# Dielectric anisotropy from equipotentials

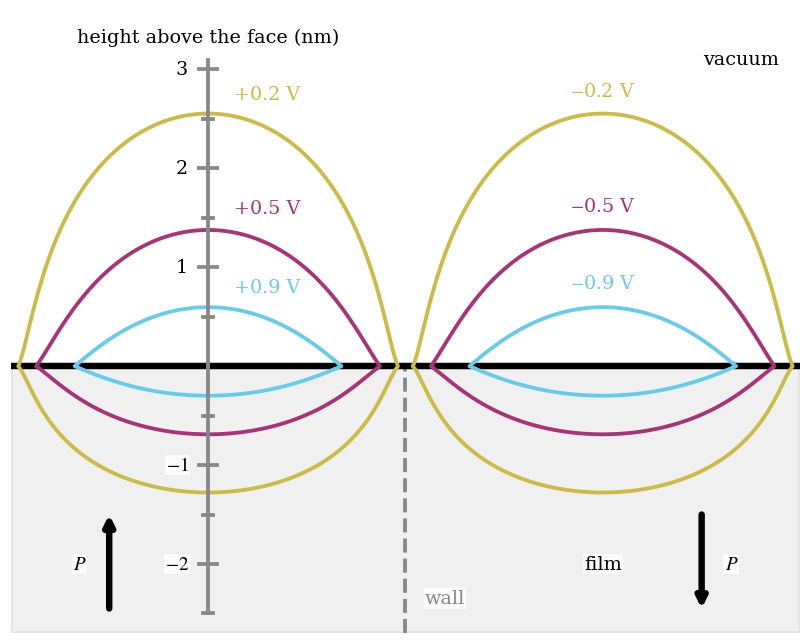

A ferroelectric film carries stripes of polarization $+P$ and $-P$, which leave bound charge of alternating sign on its open face. The curves are equipotentials calculated for rigid stripes in a film with a linear dielectric response, thick enough for its lower face to have no influence here. The film has permittivity $\varepsilon_x$ along the face, across the stripes, and $\varepsilon_z$ perpendicular to the face. Neither is written on the drawing, but their ratio can be found from the curves alone.

## Claim

Let $z$ be the height above the face and $s=\sqrt{\varepsilon_x/\varepsilon_z}$. Then, for every $x$ and every $z>0$,

$$\phi(x,-z/s)=\phi(x,z).$$

The part of each equipotential inside the film is the reflected vacuum part, compressed vertically by the factor $s$.

## Proof

Measure $x$ from a domain centre and split the potential into harmonics $\cos kx$. In vacuum, Laplace's equation requires each amplitude to obey $\phi_k''=k^2\phi_k$. Inside the film the corresponding equation is

$$\varepsilon_z\phi_k''=\varepsilon_xk^2\phi_k .$$

The solutions that vanish far from the face are

$$\phi_k=a_ke^{-kz}\quad(z>0),\qquad \phi_k=a_ke^{skz}\quad(z<0).$$

The same $a_k$ appears twice because the potential is continuous at the face. Replacing $z$ by $-z/s$ in the second solution gives the first. This holds for every $k$ with the same $s$, so it holds for the sum. ∎

The proof never used the stripe width or the size of $P$. Nor does a large permittivity by itself compress the curves: if $\varepsilon_x=\varepsilon_z$, the two halves are mirror images, whatever the common value.

## Test

Follow the grey scale through the left-hand domain. The yellow curve crosses it about 2.55 nm above the face. Read the depth of its lower crossing and divide the height by that depth. Within reading error, the quotient is $s=2$, so

$$\frac{\varepsilon_x}{\varepsilon_z}=s^2\approx4.$$

One curve yields a number; the other two test the claim. The magenta and light blue curves probe shallower layers, and their pairs of crossings must give the same quotient. They do. The rule also applies away from the scale: along any vertical line that cuts a curve twice, the upper distance from the face is twice the lower one.

This agreement depends on the linear response. In a real film, the strong field just below the face could make the response nonlinear, and a single compression factor need no longer fit all the curves.

## From the ratio to both permittivities

The voltage labels supply what the compression leaves out. Gauss's law at the face relates $a_k$ to the charge amplitude $\sigma_k$:

$$a_k=\frac{\sigma_k}{\varepsilon_0k(1+\kappa)},\qquad
\kappa=\sqrt{\varepsilon_x\varepsilon_z}.$$

Thus the amplitude of the potential contains the product of the permittivities, while the compression contains their ratio.

For stripes of width $w$, the first harmonic has $k=\pi/w$ and $\sigma_k=4P/\pi$. At the top of the yellow curve the higher harmonics have almost died out, so at the domain centre

$$1+\kappa\approx\frac{4Pw}{\pi^2\varepsilon_0\phi}\,e^{-\pi z/w}.$$

The drawing has the same scale in both directions. The distance from the domain centre to the dashed wall is half a stripe width, which gives $w\approx4.0$ nm. With the model's $P=0.50\ \mathrm{C/m^2}$, $\phi=0.2$ V and $z=2.55$ nm,

$$1+\kappa\approx
\frac{4(0.50)(4.0\times10^{-9})}
{\pi^2(8.854\times10^{-12})(0.2)}
\,e^{-2.00}\approx62.$$

An error of 0.05 nm in the height changes this by about 4 %, so $\kappa\approx60$ is as much as the reading supports. Combining it with $s$ separates the two constants:

$$\varepsilon_x=\kappa s\approx120,\qquad
\varepsilon_z=\frac{\kappa}{s}\approx30.$$